# How is the isometric group of a semirigid molecule related to its molecular symmetry group?

I model biphenyl as two rigid rings that turn about their common axis, with torsion angle $\varphi$. At a general angle the model has the point group $D_2$, of order 4. How does one get from these four operations to a group of order 16?

I would like a derivation for a general semirigid model. What must an "isometric" substitution of the large-amplitude coordinates preserve? Why is the point group $G$ an invariant subgroup of the full isometric group $H$? And is $H$ the same as the molecular symmetry (MS) group of permutations and inversions?

## Answer

An element of $H$ is a pair: a substitution of the coordinates, and a relabelling of identical nuclei that has the same effect on the distances. Keeping the substitution alone maps $H$ onto a group $F$, with kernel $G$. Keeping the relabelling, together with a sign for handedness, maps $H$ to the MS group. Both maps are constructed below and then evaluated for biphenyl.

### Premises and conventions

1. There are $N$ nuclei with masses $m_k$. Two nuclei are called identical if they belong to the same isotope of the same element. No two nuclei coincide.
2. The large-amplitude coordinates $\xi$ range over a connected real-analytic manifold $X$, such as a circle or a torus. In a frame attached to the model the nuclei have positions $\mathbf a_k(\xi)$, analytic in $\xi$, with the centre of mass at the origin.
3. For at least one $\xi$ the nuclei are not coplanar.

Collect the positions as the columns of a $3\times N$ matrix $A(\xi)$. With the translation removed, the laboratory positions are the columns of

$$r=R\,A(\xi),\qquad R\in SO(3).\tag{1}$$

Call the set of all these configurations $\mathcal C$. A fourth premise is used where it is named:

4. The coordinates are not redundant: the map $(R,\xi)\mapsto r$ onto $\mathcal C$ is one-to-one and has an analytic inverse.

A permutation $\pi$ of identical nuclei is represented by the $N\times N$ matrix $P$ with $Pe_k=e_{\pi(k)}$, where the $e_k$ are the unit columns. These matrices form a finite group $S$. A permutation-inversion operation $(P,\varepsilon)$, with $\varepsilon=\pm1$, acts as

$$r\;\mapsto\;\varepsilon\,rP^{\mathsf T}.\tag{2}$$

It gives nucleus $\pi(k)$ the former position of nucleus $k$, and inverts all positions if $\varepsilon=-1$. Applying two such operations in turn multiplies the matrices $P$ and the signs $\varepsilon$. I write $E$ for the identity, $E^*$ for $(1,-1)$ and $P^*$ for $(P,-1)$.

An operation is called *feasible* if it carries $\mathcal C$ into itself. Since $\mathcal C$ is connected, the image of a configuration can then be reached by overall rotation and large-amplitude motion. The feasible operations form a subset of a finite group that is closed under multiplication, so they form a group. This is the MS group of the model, $G_{\rm MS}$.

I use the identity theorem for analytic functions on a connected manifold: a function that does not vanish identically is nonzero on a dense set. Hence, if a product of two such functions vanishes identically, one of the factors does. With premise 3, the theorem also shows that the set $X_0$ on which $A(\xi)$ has rank 3 is dense in $X$.

### Step 1: distances fix a configuration up to an orthogonal map

Define the matrix of squared distances and the Gram matrix,

$$D_{kl}=|\mathbf a_k-\mathbf a_l|^2,\qquad \Gamma=A^{\mathsf T}A .$$

Let $u$ be the column of $N$ ones and $g$ the column with entries $\Gamma_{kk}$. Expanding the square gives

$$D=gu^{\mathsf T}+ug^{\mathsf T}-2\Gamma ,$$

so $\Gamma$ determines $D$. For the converse let $m$ be the column of masses, $m_{\rm tot}$ their sum, and $W=1-mu^{\mathsf T}/m_{\rm tot}$. Then $u^{\mathsf T}W=0$. The centre-of-mass condition $Am=0$ gives $AW=A$. Multiplying $D$ by $W^{\mathsf T}$ from the left and by $W$ from the right therefore removes the first two terms and leaves the third unchanged:

$$\Gamma=-\tfrac12\,W^{\mathsf T}DW.\tag{3}$$

A matrix $P\in S$ permutes equal masses, so it leaves $m$ and $u$ fixed and commutes with $W$. For two configurations, the relation $D'=PDP^{\mathsf T}$ is thus equivalent to $\Gamma'=P\Gamma P^{\mathsf T}$.

**Lemma.** If two $3\times N$ matrices satisfy $B^{\mathsf T}B=A^{\mathsf T}A$, then $B=QA$ with $Q\in O(3)$. If $A$ has rank 3, $Q$ is unique.

*Proof.* For every column $v$ we have $|Av|=|Bv|$. In particular $Av=0$ implies $Bv=0$, so $Av\mapsto Bv$ is a well-defined linear map on the range of $A$, and it preserves lengths. For rank 3 this range is the whole space and the map is $Q$. For lower rank, extend the map by sending an orthonormal basis of the complement of the range of $A$ to one of the complement of the range of $B$. Reversing one of these basis vectors shows that in this case either sign of $\det Q$ can be had. ∎

### Step 2: the groups $H$ and $F$

A *substitution* is an analytic bijection $f:X\to X$ with an analytic inverse. Call it *isometric* if there is a $P\in S$, the same for all $\xi$, such that

$$D(f\xi)=P\,D(\xi)\,P^{\mathsf T}\quad\text{for all }\xi.\tag{4}$$

In components, the distance between nuclei $\pi(k)$ and $\pi(l)$ at $f\xi$ equals the distance between $k$ and $l$ at $\xi$. What is preserved is therefore the set of distances together with the way they join the nuclei, up to a relabelling of identical nuclei.

Define the **full isometric group** $H$ as the set of all pairs $h=(f,P)$ that satisfy (4), with the product

$$(f_2,P_2)(f_1,P_1)=(f_2\circ f_1,\;P_2P_1).$$

The product is associative and $(\mathrm{id},1)$ is its identity. The set is closed, because

$$D(f_2f_1\xi)=P_2\,D(f_1\xi)\,P_2^{\mathsf T}=(P_2P_1)\,D(\xi)\,(P_2P_1)^{\mathsf T}.$$

Replacing $\xi$ by $f^{-1}\xi$ in (4) gives $D(f^{-1}\xi)=P^{\mathsf T}D(\xi)P$, so the inverse $(f^{-1},P^{-1})$ belongs to the set as well. Thus $H$ is a group.

The projection

$$\Pi:(f,P)\mapsto f$$

is a homomorphism by the form of the product. Its image is the set of isometric substitutions. The image of a homomorphism is a group, so these substitutions form a group, the **internal isometric group** $F$.

### Step 3: each element of $H$ carries an orthogonal matrix and a sign

By Step 1, condition (4) says that $A(f\xi)$ and $A(\xi)P^{\mathsf T}$ have the same Gram matrix. They then have the same rank, so $f$ maps $X_0$ onto itself. The lemma gives

$$A(f\xi)=Q_h(\xi)\,A(\xi)\,P^{\mathsf T},\qquad Q_h(\xi)\in O(3).\tag{5}$$

On $X_0$ the matrix $AA^{\mathsf T}$ is invertible. Multiplying (5) from the right by $PA^{\mathsf T}(AA^{\mathsf T})^{-1}$ yields

$$Q_h(\xi)=A(f\xi)\,P\,A(\xi)^{\mathsf T}\left[A(\xi)A(\xi)^{\mathsf T}\right]^{-1},\tag{6}$$

which is continuous on $X_0$. Applying (5) twice gives

$$A(f_2f_1\xi)=Q_{h_2}(f_1\xi)\,Q_{h_1}(\xi)\,A(\xi)\,(P_2P_1)^{\mathsf T},$$

and the uniqueness in the lemma turns this into the composition rule

$$Q_{h_2h_1}(\xi)=Q_{h_2}(f_1\xi)\,Q_{h_1}(\xi).\tag{7}$$

Next we need $\det Q_h$ to be independent of $\xi$. Planar configurations can cut $X_0$ into separate pieces, so the proof uses analyticity. Choose three columns of $A(\xi)P^{\mathsf T}$ whose determinant $\Delta(\xi)$ does not vanish identically, and let $\Delta'(\xi)$ be the determinant of the same columns of $A(f\xi)$. By (5), $\Delta'=\Delta\det Q_h$ with $\det Q_h=\pm1$ at each point. Hence

$$(\Delta'-\Delta)(\Delta'+\Delta)=0\quad\text{on }X.$$

One factor vanishes identically. So $\det Q_h$ has a single value on the dense set where $\Delta\neq0$, and by continuity on all of $X_0$. Call this value $\varepsilon_h$. At points outside $X_0$ choose $Q_h$ with the same determinant, as the lemma allows. The determinant of (7) is

$$\varepsilon_{h_2h_1}=\varepsilon_{h_2}\,\varepsilon_{h_1}.\tag{8}$$

### Step 4: the covering group is the kernel of $\Pi$

The kernel of $\Pi$ consists of the pairs $(\mathrm{id},P)$. For such a pair (5) reads

$$Q(\xi)\,A(\xi)=A(\xi)\,P,\qquad\text{that is,}\qquad Q(\xi)\,\mathbf a_k(\xi)=\mathbf a_{\pi(k)}(\xi).$$

This is a point symmetry operation of the configuration, present at every $\xi$ with the same permutation. Conversely, such an operation preserves all distances, so it satisfies (4) with $f=\mathrm{id}$. The kernel is therefore the **covering group** $G$, the group of point symmetries valid at all values of the coordinates.

At any fixed $\xi\in X_0$, rule (7) with $f_1=\mathrm{id}$ shows that the matrices $Q(\xi)$ multiply as the elements of $G$ do. If $Q(\xi)=1$, then $P=1$, because no two nuclei coincide. So $G$ is isomorphic to a point group in $O(3)$, whose axes may move with $\xi$.

Conjugation by any element of $H$ gives

$$(f,P)\,(\mathrm{id},P')\,(f,P)^{-1}=(\mathrm{id},\,PP'P^{-1}),$$

which lies in $G$ again. Thus $G$ is an invariant subgroup. Two elements $h_1,h_2$ have the same substitution precisely when $h_1^{-1}h_2\in G$, so the cosets of $G$ correspond one-to-one to the elements of $F$, and they multiply like them. Each coset has $|G|$ elements. Therefore

$$\boxed{\,H/G\cong F,\qquad |H|=|G|\,|F|\,}\tag{9}$$

where the formula for the order applies to finite $F$.

### Step 5: the homomorphism to the permutation-inversion operations

Let $h$ act on the orientation and on the coordinates $\xi\in X_0$ by

$$h:\;(R,\xi)\mapsto(R',\xi')=\left(\varepsilon_h\,R\,Q_h(\xi)^{\mathsf T},\;f\xi\right).\tag{10}$$

The new orientation is a proper rotation, since $\det(\varepsilon_hQ_h^{\mathsf T})=\varepsilon_h^3\,\varepsilon_h=1$. Applying $h_1$ and then $h_2$ gives the orientation

$$\varepsilon_{h_2}\varepsilon_{h_1}\,R\,Q_{h_1}(\xi)^{\mathsf T}\,Q_{h_2}(f_1\xi)^{\mathsf T}=\varepsilon_{h_2h_1}\,R\,Q_{h_2h_1}(\xi)^{\mathsf T}$$

by (7) and (8), so (10) is a group action. Inserting (10) and (5) into (1) gives its effect on the laboratory positions:

$$r'=\varepsilon_h\,R\,Q_h^{\mathsf T}\,A(f\xi)=\varepsilon_h\,R\,A(\xi)\,P^{\mathsf T}=\varepsilon_h\,rP^{\mathsf T}.\tag{11}$$

This is the operation (2). With the choice of $Q_h$ made in Step 3, equation (11) holds outside $X_0$ too. Since $r'$ lies in $\mathcal C$, the operation is feasible. By (8) and the product in $H$, the map

$$\Phi:H\to G_{\rm MS},\qquad \Phi(f,P)=(P,\varepsilon_h)\tag{12}$$

is a homomorphism.

The action also preserves the energy of the model. The kinetic energy $\tfrac12\sum_k m_k|\dot{\mathbf r}_k|^2$ is unchanged by (11), because $P$ permutes equal masses and $\varepsilon_h^2=1$. If the potential energy $U$ is a function of the distances that is unchanged by relabelling identical nuclei, then (4) gives $U(f\xi)=U(\xi)$.

### Step 6: kernel and image of $\Phi$

The kernel $K$ of $\Phi$ consists of the elements with $P=1$ and $\varepsilon_h=+1$. By (5) these are the substitutions with

$$A(f\xi)=Q(\xi)A(\xi),\qquad Q(\xi)\in SO(3).$$

By (11) they change $(R,\xi)$ without moving any nucleus. The homomorphism theorem gives $H/K\cong\Phi(H)$.

Now add premise 4. Two different pairs $(R,\xi)$ cannot give the same $r$, so an element of $K$ has $f=\mathrm{id}$, and $K$ is trivial.

To see that $\Phi$ is onto, take any feasible $(P,\varepsilon)$. The configuration $\varepsilon A(\xi)P^{\mathsf T}$ lies in $\mathcal C$, so

$$\varepsilon\,A(\xi)\,P^{\mathsf T}=R_1(\xi)\,A(f\xi)$$

with a unique rotation $R_1(\xi)$ and a unique point $f\xi$, both analytic in $\xi$. The inverse operation is feasible too and defines a map $\bar f$ in the same way. The operations (2) commute with rotations, so applying the two in either order, and using uniqueness, gives $\bar f\circ f=f\circ\bar f=\mathrm{id}$. Thus $f$ is a substitution.

Rotation and inversion preserve distances, so $(f,P)$ satisfies (4). Comparison with (5) gives $Q_h=\varepsilon R_1^{\mathsf T}$, whose determinant is $\varepsilon$. Hence $\Phi(f,P)=(P,\varepsilon)$.

**Result.** Under premises 1 to 3, $G$ is invariant in $H$ with $H/G\cong F$, and $H$ maps homomorphically onto the group $\Phi(H)$ of feasible permutation-inversion operations that it induces. For finite $F$,

$$\boxed{\,H/K\cong\Phi(H)\subseteq G_{\rm MS},\qquad |\Phi(H)|=\frac{|G|\,|F|}{|K|}\,}\tag{13}$$

Under premise 4 as well, $\Phi$ is an isomorphism of $H$ onto $G_{\rm MS}$. In that case $F$ is finite and $|G_{\rm MS}|=|G|\,|F|$.

### The biphenyl model

Take two congruent rigid planar rings, A and B, on a common $z$ axis, with one isotope of carbon and one of hydrogen. Each ring has 11 nuclei. Three lie on the axis, and the other eight form four pairs of mirror partners at $\pm x$. In a frame fixed to ring A the positions are

$$\mathbf a_j^{\rm A}=(x_j,\,0,\,z_j),\qquad \mathbf a_j^{\rm B}=(x_j\cos\varphi,\;x_j\sin\varphi,\;-z_j),$$

with $j=1,\dots,11$, all $z_j>0$, and $\varphi$ taken modulo $2\pi$.

The pairing and the congruence put the centre of mass at the origin. The pairing also gives $\sum_jx_jz_j=0$, from which

$$\det(AA^{\mathsf T})=2\Big(\sum_jx_j^2\Big)^2\Big(\sum_jz_j^2\Big)\sin^2\varphi .$$

So the rank is 3 except at $\varphi=0$ and $\pi$. The laboratory positions of ring A determine $R$, and an off-axis nucleus of ring B then determines $\varphi$, both analytically. All four premises hold.

Distances within a ring are constant. Between the rings,

$$\left|\mathbf a_i^{\rm A}-\mathbf a_j^{\rm B}\right|^2=x_i^2+x_j^2+(z_i+z_j)^2-2x_ix_j\cos\varphi.\tag{14}$$

Let $p_{\rm A}$ exchange all four pairs of ring A, let $p_{\rm B}$ do the same for ring B, and let $s$ exchange nucleus $j$ of A with nucleus $j$ of B for every $j$. Expression (14) is symmetric in $i$ and $j$, so $(\mathrm{id},s)$ belongs to $H$.

**The permutations.** Since $f$ is a bijection, (4) maps constant distances to constant distances of the same value. By (14), the axial nuclei are precisely those whose distances are all constant. So $P$ permutes the six axial nuclei and preserves their separations, which means that it either fixes them or reverses their order. After multiplication by $s$, if needed, it fixes them.

The distances from two axial nuclei determine the height of a nucleus and its distance from the axis. Each off-axis nucleus therefore stays in place or goes to its mirror partner. Within a ring, the squared distance $(x_i-x_j)^2+(z_i-z_j)^2$ changes if one of two nonzero $x$ values changes sign and the other does not. So the four pairs of a ring are exchanged together or not at all. This leaves eight permutations,

$$P=s^{\lambda}\,p_{\rm A}^{\mu}\,p_{\rm B}^{\nu},\qquad\lambda,\mu,\nu\in\{0,1\}.$$

**The substitutions.** Each of $p_{\rm A}$ and $p_{\rm B}$ reverses the sign of $x_ix_j$ in (14). Condition (4) becomes

$$\cos f(\varphi)=\sigma\cos\varphi,\qquad\sigma=(-1)^{\mu+\nu}.$$

Multiplied by $2e^{if}$, this factorises as

$$\left(e^{if}-\sigma e^{i\varphi}\right)\left(e^{if}-\sigma e^{-i\varphi}\right)=0.\tag{15}$$

One factor vanishes identically. For $\sigma=+1$ this gives $f=\pm\varphi$, and for $\sigma=-1$ it gives $f=\pi\pm\varphi$. Each of these substitutions is its own inverse modulo $2\pi$, so $F$ is the four-group, with $|F|=4$.

**The covering group.** The substitution $f=\mathrm{id}$ requires $\sigma=+1$, so $G$ consists of $E$, $p_{\rm A}p_{\rm B}$, $s$ and $sp_{\rm A}p_{\rm B}$. Inserting the positions into (5) gives

$$Q_{p_{\rm A}p_{\rm B}}=\mathrm{diag}(-1,-1,1),\qquad Q_s(\varphi)=\begin{pmatrix}\cos\varphi&\sin\varphi&0\\ \sin\varphi&-\cos\varphi&0\\0&0&-1\end{pmatrix}.$$

These are rotations by $\pi$ about $z$ and about $(\cos\frac\varphi2,\sin\frac\varphi2,0)$. Their product is the rotation by $\pi$ about the third perpendicular axis. Hence $G\cong D_2$, and (9) gives

$$|H|=4\times4=16.$$

**The signs.** The pair $(\varphi+\pi,\,p_{\rm B})$ satisfies (5) with $Q=1$, so its sign is $+1$. The pair $(-\varphi,\,1)$ satisfies it with $Q=\mathrm{diag}(1,-1,1)$, so its image is $E^*$. All elements of $G$ have sign $+1$, and (8) fixes the rest:

| Substitution | Sign | Image of the coset in $G_{\rm MS}$ |
|---|---|---|
| $\varphi$ | $+1$ | $E,\ p_{\rm A}p_{\rm B},\ s,\ sp_{\rm A}p_{\rm B}$ |
| $\varphi+\pi$ | $+1$ | $p_{\rm A},\ p_{\rm B},\ sp_{\rm A},\ sp_{\rm B}$ |
| $-\varphi$ | $-1$ | $E^*,\ (p_{\rm A}p_{\rm B})^*,\ s^*,\ (sp_{\rm A}p_{\rm B})^*$ |
| $\pi-\varphi$ | $-1$ | $p_{\rm A}^*,\ p_{\rm B}^*,\ (sp_{\rm A})^*,\ (sp_{\rm B})^*$ |

Since $sp_{\rm B}s=p_{\rm A}$, the eight permutations are generated by $s$ and $p_{\rm B}$. Both have order 2, and their product has order 4, because $(sp_{\rm B})^2=p_{\rm A}p_{\rm B}$. They therefore generate the dihedral group $D_4$. The inversion $E^*$ commutes with all of them, so

$$H\cong G_{\rm MS}\cong D_4\times\{E,E^*\}.$$

This group is not abelian, whereas $G$ and $F$ are. So $H$ is not the direct product $G\times F$, although its order is $|G||F|$.

### A redundant coordinate can give a nontrivial kernel

Now attach the frame halfway between the rings: $\tilde A(\varphi)=R_z(-\varphi/2)\,A(\varphi)$, where $R_z$ is the counterclockwise rotation about $z$. The three twofold axes become the fixed axes $x$, $y$ and $z$. However,

$$\tilde A(\varphi+2\pi)=R_z(\pi)\,\tilde A(\varphi),$$

so $\varphi$ must be taken modulo $4\pi$. Premises 1 to 3 still hold, and premise 4 does not.

The distances are unchanged, and so are the eight permutations and equation (15). Its solutions are now $f=\pm\varphi+n\pi$ with $n=0,1,2,3$. Thus $|F|=8$ and $|H|=32$.

The elements with $P=1$ have even $n$, and those among them that reverse $\varphi$ have sign $-1$. The kernel therefore has two elements, the identity and $\varphi\mapsto\varphi+2\pi$. By (13) the image has order 16. The set $\mathcal C$ is the same as before, and so is $G_{\rm MS}$. Hence $\Phi$ maps this larger $H$ two-to-one onto the same MS group.

Write $R=R_z(\alpha)R_y(\beta)R_z(\chi)$ in Euler angles. By (10), the nontrivial element of $K$ sends $(\chi,\varphi)$ to $(\chi-\pi,\varphi+2\pi)$. It multiplies $e^{ik\chi}e^{il\varphi/2}$, with integers $k$ and $l$, by $(-1)^{k+l}$. A single-valued function of the nuclear positions is invariant under $K$, so its expansion contains just the terms with even $k+l$.

### Numerical illustration

Return to the frame fixed to ring A. Assume regular hexagons of side $b$ = 1.4 Å, a bond between the rings of length $L$ = 1.5 Å, and radial C–H bonds of length $t$ = 1.1 Å. These three lengths are parameters of the model. Take the angle $\varphi_0$ = 0.7 rad.

The four hydrogens next to the central bond lie at the distance $\rho=\frac{\sqrt3}{2}(b+t)$ = 2.17 Å from the axis, at heights $\pm\zeta$ with $\zeta=\frac12(L+b-t)$ = 0.900 Å. Label them 1 and 2 on ring A and 3 and 4 on ring B, with $x_j=+\rho$ for 1 and 3. Equation (14) gives

$$d_{13}^2=d_{24}^2=4\zeta^2+2\rho^2(1-\cos\varphi),\qquad d_{14}^2=d_{23}^2=4\zeta^2+2\rho^2(1+\cos\varphi).$$

Their handedness is measured by the signed volume

$$V=\tfrac16\det(\mathbf a_2-\mathbf a_1,\;\mathbf a_3-\mathbf a_1,\;\mathbf a_4-\mathbf a_1)=\tfrac43\,\rho^2\zeta\sin\varphi .$$

An orthogonal map multiplies $V$ by its determinant, and an exchange of two labels reverses it. So (5) implies $V(f\varphi)=\varepsilon_h\,\eta\,V(\varphi)$, where $\eta$ is the parity of the permutation of these four nuclei. For $p_{\rm B}$, which exchanges 3 and 4, $\eta=-1$.

| Angle | $d_{13}$ (Å) | $d_{14}$ (Å) | $V$ (Å³) | $P$ | $\varepsilon_h$ |
|---|---|---|---|---|---|
| $\varphi_0$ | 2.33 | 4.45 | 3.62 | $1$ | $+1$ |
| $\varphi_0+\pi$ | 4.45 | 2.33 | −3.62 | $p_{\rm B}$ | $+1$ |
| $-\varphi_0$ | 2.33 | 4.45 | −3.62 | $1$ | $-1$ |
| $\pi-\varphi_0$ | 4.45 | 2.33 | 3.62 | $p_{\rm B}$ | $-1$ |

The same two distances occur in every row, exchanged where $p_{\rm B}$ acts, and the volumes reproduce the signs of the four cosets.

The curves of $d_{13}$ and $d_{14}$ against the torsion angle, drawn for $\rho$ = 2.17 Å and $\zeta$ = 0.900 Å, are copies of each other shifted by $\pi$; the vertical lines mark the first two rows of the table. Each curve is also symmetric about $\varphi=\pi$, so the substitution $-\varphi$, taken modulo $2\pi$, leaves both unchanged. The substitutions $\varphi+\pi$ and $\pi-\varphi$ exchange the two curves, and the single relabelling $p_{\rm B}$ has the same effect at every angle, as (4) requires.

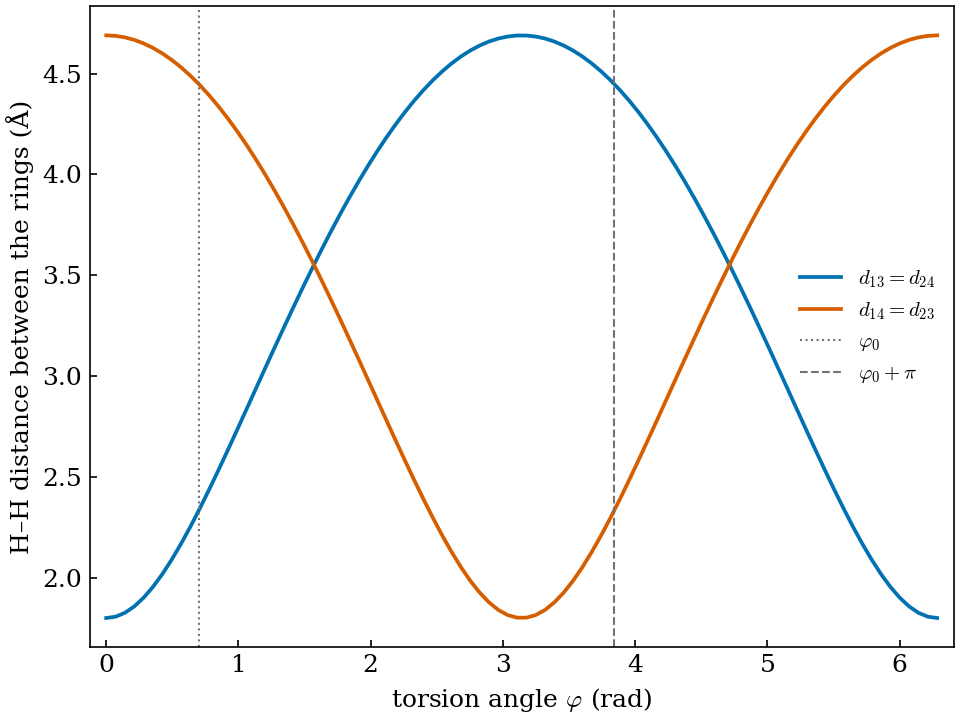

Finally, take the element of order 4, $h=(\varphi+\pi,\,sp_{\rm B})$. Formula (6), evaluated with all 22 nuclei, gives

$$Q_h(\varphi_0)=\begin{pmatrix}−0.765&−0.644&0\\ −0.644&0.765&0\\0&0&-1\end{pmatrix}.$$

This equals $Q_s(\varphi_0+\pi)$, as (7) requires, and its determinant is $+1$. Evaluating (6) again at $\varphi_0+\pi$ and multiplying gives

$$Q_h(\varphi_0+\pi)\,Q_h(\varphi_0)=\mathrm{diag}(-1,-1,1).$$

Applied twice, $h$ thus restores the torsion angle and leaves the twofold rotation about the long axis. Its square is the identity in $F=H/G$, and in the group $H$ of order 16 it is the element $p_{\rm A}p_{\rm B}$ of $G\cong D_2$.